# Threshold of a thin undoped double-gate body from the peak of $d^2Q/dV_g^2$

The threshold voltage $V_t$ is defined here as the gate voltage at which the second derivative of the mobile charge with respect to gate voltage is largest. For a thin, undoped, symmetric double-gate body this definition gives a closed formula:

$$
Q(V_t)=C_{ox}\frac{kT}{q},\qquad
V_t=\Delta\phi+V+\frac{kT}{q}\left[\ln\frac{C_{ox}kT}{q^2 n_i t}+\frac12\right].
$$

$Q$ is the charge of the whole body, while $C_{ox}$ is the capacitance of one gate. The derivation below keeps track of that distinction.

## 1. Premises and conventions

**Geometry.** The body occupies $-t/2<x<t/2$. Two identical gates, tied to the same voltage $V_g$, face it through identical oxides. Each oxide has capacitance per unit area $C_{ox}=\varepsilon_{ox}/t_{ox}$.

**Long channel.** The field along the channel varies so slowly that Poisson's equation at each position along the channel contains the $x$ derivative alone. The electron quasi-Fermi potential $V$ is constant across the thickness. It is held fixed when $V_g$ is varied.

**Carriers.** The body is undoped, holes are left out, and electrons follow Boltzmann statistics. The body and its interfaces hold no fixed or trapped charge.

**Potentials.** All voltages are measured from the source. The potential $\psi$ is the intrinsic potential of the body, with its zero chosen so that

$$
n=n_i\,e^{(\psi-V)/v_T},\qquad v_T=\frac{kT}{q}.
$$

Here $q>0$ is the elementary charge and $n_i$ is the intrinsic density. The offset $\Delta\phi$ is the work function of the gate minus that of the intrinsic body, divided by $q$. The voltage across each oxide is therefore $V_g-\Delta\phi-\psi_s$, where $\psi_s$ is the potential at the body surface.

**Charge.** $Q>0$ is the magnitude of the electron charge per unit area, integrated over the full thickness $t$.

**Uniform potential.** The drop of $\psi$ inside the body is neglected, so $\psi(x)=\psi_s$ throughout. Section 5 removes this premise and finds the parameter that controls it.

## 2. Charge as a function of gate voltage

Two relations connect $Q$, $\psi_s$ and $V_g$.

The first is the carrier statistics. With a uniform potential, the density is the same at every $x$, and integration over the thickness multiplies it by $t$:

$$
Q=q n_i t\,e^{(\psi_s-V)/v_T}
\quad\Longrightarrow\quad
\psi_s=V+v_T\ln\frac{Q}{q n_i t}.
$$

The second is Gauss's law. The two gates together carry a charge equal and opposite to that of the body. By symmetry each gate balances one half:

$$
C_{ox}(V_g-\Delta\phi-\psi_s)=\frac{Q}{2}
\quad\Longrightarrow\quad
V_g=\Delta\phi+\psi_s+\frac{Q}{2C_{ox}}.
$$

Eliminating $\psi_s$ gives the charge relation of the device:

$$
V_g=\Delta\phi+V+v_T\ln\frac{Q}{q n_i t}+\frac{Q}{2C_{ox}}.
$$

The right side increases strictly with $Q$. It runs from $-\infty$ as $Q\to0$ to $+\infty$ as $Q\to\infty$. Each gate voltage therefore belongs to one value of $Q$, and $Q(V_g)$ is a well-defined smooth function.

### Dimensionless form

Measure the charge in units of $2C_{ox}v_T$, and define a shifted gate voltage:

$$
u=\frac{Q}{2C_{ox}v_T},\qquad
X=\frac{V_g-\Delta\phi-V}{v_T}-\ln\frac{2C_{ox}v_T}{q n_i t}.
$$

Since $Q/(q n_i t)=u\cdot 2C_{ox}v_T/(q n_i t)$, the charge relation becomes

$$
X=\ln u+u.
$$

Exponentiating gives $u e^u=e^X$, hence $u=W(e^X)$, where $W$ is the principal branch of the Lambert function. All device parameters have moved into the scales of the two axes. The shape of the curve contains none of them.

## 3. Locating the peak

### First derivative

Differentiate $X=\ln u+u$ with respect to $u$ and invert:

$$
\frac{dX}{du}=\frac1u+1=\frac{1+u}{u}
\quad\Longrightarrow\quad
\frac{du}{dX}=\frac{u}{1+u}.
$$

Back in physical units, $dQ/dV_g=2C_{ox}\,du/dX$, so

$$
\frac{dQ}{dV_g}=2C_{ox}\frac{u}{1+u}.
$$

For $u\to0$ this tends to $Q/v_T$, which is exponential growth of the charge with gate voltage. For $u\to\infty$ it tends to $2C_{ox}$, which is linear charging of two oxide capacitors. The second derivative measures the turn from one regime to the other.

### Second derivative

The chain rule gives

$$
\frac{d^2u}{dX^2}
=\frac{d}{du}\left(\frac{u}{1+u}\right)\frac{du}{dX}
=\frac{1}{(1+u)^2}\cdot\frac{u}{1+u}
=\frac{u}{(1+u)^3}.
$$

Because $V_g=v_TX+\text{constant}$ at fixed $V$ and $T$, the physical second derivative is

$$
\frac{d^2Q}{dV_g^2}=\frac{2C_{ox}}{v_T}\,\frac{u}{(1+u)^3}.
$$

It is positive for every $u>0$ and vanishes in both limits, $u\to0$ and $u\to\infty$. It must therefore have a maximum in between.

### Third derivative

One more application of the chain rule gives

$$
\frac{d^3u}{dX^3}
=\frac{1-2u}{(1+u)^4}\cdot\frac{u}{1+u}
=\frac{u(1-2u)}{(1+u)^5}.
$$

For $u>0$ the sign is that of $1-2u$. The second derivative rises for $u<1/2$ and falls for $u>1/2$. The maximum is thus unique and lies at

$$
u_t=\frac12
\quad\Longrightarrow\quad
Q_t=2C_{ox}v_T\cdot\frac12=C_{ox}\frac{kT}{q}.
$$

At this point the slope and the curvature are

$$
\left.\frac{dQ}{dV_g}\right|_{V_t}=\frac{2C_{ox}}{3},
\qquad
\left.\frac{d^2Q}{dV_g^2}\right|_{V_t}=\frac{8C_{ox}}{27\,v_T}.
$$

The gate capacitance at threshold is one third of its limiting value $2C_{ox}$.

Whereas the slope $du/dX$ rises steadily with the shifted gate voltage $X$, the curvature $d^2u/dX^2$ passes through a single peak, at $X=-0.193$. Both are plotted for a uniform potential at fixed $V$ and $T$, and in these scaled variables the curves contain no device parameter. The slope crosses 1/3 exactly where the curvature peaks.

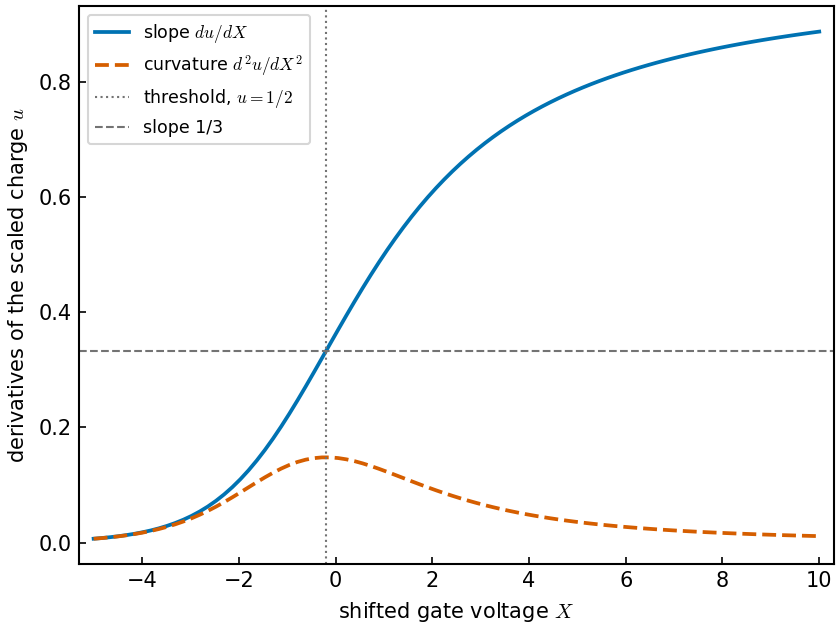

**Counting gates.** If the charge is assigned to each gate separately, $Q_g=Q/2$, the peak lies at $Q_g=C_{ox}v_T/2$. The gate voltage of the peak is the same, because halving a function does not move the maximum of its second derivative.

## 4. The threshold voltage

Insert $Q_t=C_{ox}v_T$ into the charge relation of Section 2. The oxide term becomes

$$
\frac{Q_t}{2C_{ox}}=\frac{v_T}{2},
$$

and the logarithm becomes

$$
\ln\frac{Q_t}{q n_i t}=\ln\frac{C_{ox}v_T}{q n_i t}=\ln\frac{C_{ox}kT}{q^2n_i t}.
$$

Their sum gives the result:

$$
\boxed{V_t=\Delta\phi+V+\frac{kT}{q}\left[\ln\frac{C_{ox}kT}{q^2n_i t}+\frac12\right]}
$$

The two terms in the bracket have separate origins. The logarithm is the rise of the body potential above $V$ needed to collect the charge $Q_t$. The $1/2$ is the voltage across each oxide in units of $kT/q$.

Two consequences follow directly:

- Halving $t$ at fixed $n_i$, $C_{ox}$ and $T$ raises $V_t$ by $v_T\ln2$. The same sheet charge then needs twice the volume density.
- Doubling $C_{ox}$ also raises $V_t$ by $v_T\ln2$. The peak moves to twice the charge, while the oxide voltage at the peak stays at $v_T/2$.

## 5. What the uniform-potential premise requires

This section keeps all other premises and solves for the potential inside the body.

### Solving Poisson's equation

Let $\varepsilon_s$ be the permittivity of the body and $\varphi=(\psi-V)/v_T$. Electrons carry negative charge, so Poisson's equation reads

$$
\frac{d^2\varphi}{dx^2}=\frac{q n_i}{\varepsilon_s v_T}e^{\varphi},
\qquad \varphi'(0)=0,
$$

where the condition at the centre follows from symmetry. Write $\varphi_0=\varphi(0)$ and try

$$
\varphi(x)=\varphi_0-2\ln\cos(\kappa x).
$$

Then $\varphi'=2\kappa\tan(\kappa x)$ and $\varphi''=2\kappa^2/\cos^2(\kappa x)$, while $e^\varphi=e^{\varphi_0}/\cos^2(\kappa x)$. The equation is satisfied if

$$
2\kappa^2=\frac{q n_i}{\varepsilon_s v_T}e^{\varphi_0}.
$$

The trial function has the required value and slope at $x=0$. The uniqueness theorem for initial-value problems with a smooth right side makes it the solution.

### The charge relation with an internal drop

Let $\beta=\kappa t/2$, with $0<\beta<\pi/2$ so that the potential stays finite. Integrating Poisson's equation over the body gives

$$
Q=2\varepsilon_s\psi'(t/2)=4\varepsilon_s v_T\kappa\tan\beta
=\frac{8\varepsilon_s v_T}{t}\,\beta\tan\beta.
$$

The condition on $\kappa$ gives $e^{\varphi_0}=8\varepsilon_s v_T\beta^2/(q n_i t^2)$. The surface potential is therefore

$$
\frac{\psi_s-V}{v_T}
=\ln\left(\frac{8\varepsilon_s v_T}{q n_i t^2}\frac{\beta^2}{\cos^2\beta}\right)
=\ln\frac{Q}{q n_i t}+\Lambda,
\qquad
\Lambda=\ln\frac{2\beta}{\sin2\beta}.
$$

The second equality uses $\beta^2/\cos^2\beta=(\beta\tan\beta)\,\beta/(\sin\beta\cos\beta)$. Gauss's law at each oxide is unchanged, so

$$
V_g=\Delta\phi+V+v_T\left[\ln\frac{Q}{q n_i t}+\Lambda\right]+\frac{Q}{2C_{ox}}.
$$

The uniform-potential relation is recovered by dropping $\Lambda$.

### The controlling parameter

For small $\beta$, $\Lambda$ approaches $\tfrac23\beta\tan\beta$. Substituting the expression for $Q$ gives

$$
\Lambda\simeq\frac{Qt}{12\varepsilon_s v_T}=r u,
\qquad r=\frac{C_{ox}t}{6\varepsilon_s}.
$$

$\Lambda$ is a smooth function of $\beta\tan\beta=3ru/2$ near zero. At fixed $u$, the remainder and its derivatives with respect to $u$ are therefore of order $r^2$. To first order in $r$,

$$
X=\ln u+(1+r)u.
$$

Set $\tilde u=(1+r)u$. Then $X+\ln(1+r)=\ln\tilde u+\tilde u$, which has the form already solved. Its peak lies at $\tilde u=1/2$, so

$$
X_t=\frac12-\ln2-\ln(1+r)=\frac12-\ln2-r+O(r^2).
$$

The internal drop thus changes the threshold by $-r\,v_T$ to first order. The boxed formula is the limit $r\to0$. At finite $r$, the relation with $\Lambda$ gives the threshold by maximising $d^2Q/dV_g^2$ along the curve parametrised by $\beta$.

## 6. Numerical illustration

Take a silicon body of thickness 8 nm with an oxide of 1.5 nm on each side, at 400 K. The threshold is evaluated at the source end, where $V=0$ V.

| Input | Value | Status |
|---|---|---|
| Relative permittivity of the oxide | 3.9 | assumed |
| Intrinsic density $n_i$ | 5 × 10¹² cm$^{-3}$ | assumed |
| Offset $\Delta\phi$ | 0 V | assumed |
| Relative permittivity of silicon | 11.7 | compiled value at 300 K, Ioffe Institute |

The silicon permittivity is assumed to be unchanged at the operating temperature. It enters the check of the internal drop, not the boxed formula. Since $n_i$, the oxide permittivity and $\Delta\phi$ are assumed, the voltages below belong to this model.

**Step 1: scales.** The thermal voltage is $v_T=34.5$ mV. The capacitance of one gate is $C_{ox}=2.30$ µF/cm$^2$.

**Step 2: charge at the peak.** The product $C_{ox}v_T$ gives $Q_t=0.0794$ µC/cm$^2$, or 4.95 × 10¹¹ electrons per cm$^2$. Spread over the thickness, this is a density of 6.19 × 10¹⁷ cm$^{-3}$.

At $V=0$ electrons and holes share one Fermi level, so the ratio of hole to electron density is $(n_i/n)^2=6.5 \times 10^{-11}$. This supports the omission of holes at threshold.

**Step 3: threshold.** The logarithm is $\ln[Q_t/(q n_i t)]=11.7$. Adding $1/2$ and multiplying by $v_T$ gives

$$
V_t=0.421\ \text{V}.
$$

Doubling the assumed $n_i$ would lower this value by $v_T\ln2=23.9$ mV.

**Step 4: internal drop.** The controlling parameter is $r=0.296$. Maximising the second derivative numerically with $\Lambda$ included puts the peak at $\beta=0.415$. The potential then differs by $-2v_T\ln\cos\beta=6.10$ mV between surface and centre, and the threshold is 0.416 V.

The uniform-potential formula thus lies 5.8 mV above the threshold computed with the internal drop. The first-order estimate $r\,v_T=10.2$ mV is larger than this difference, so higher orders in $r$ reduce the shift here.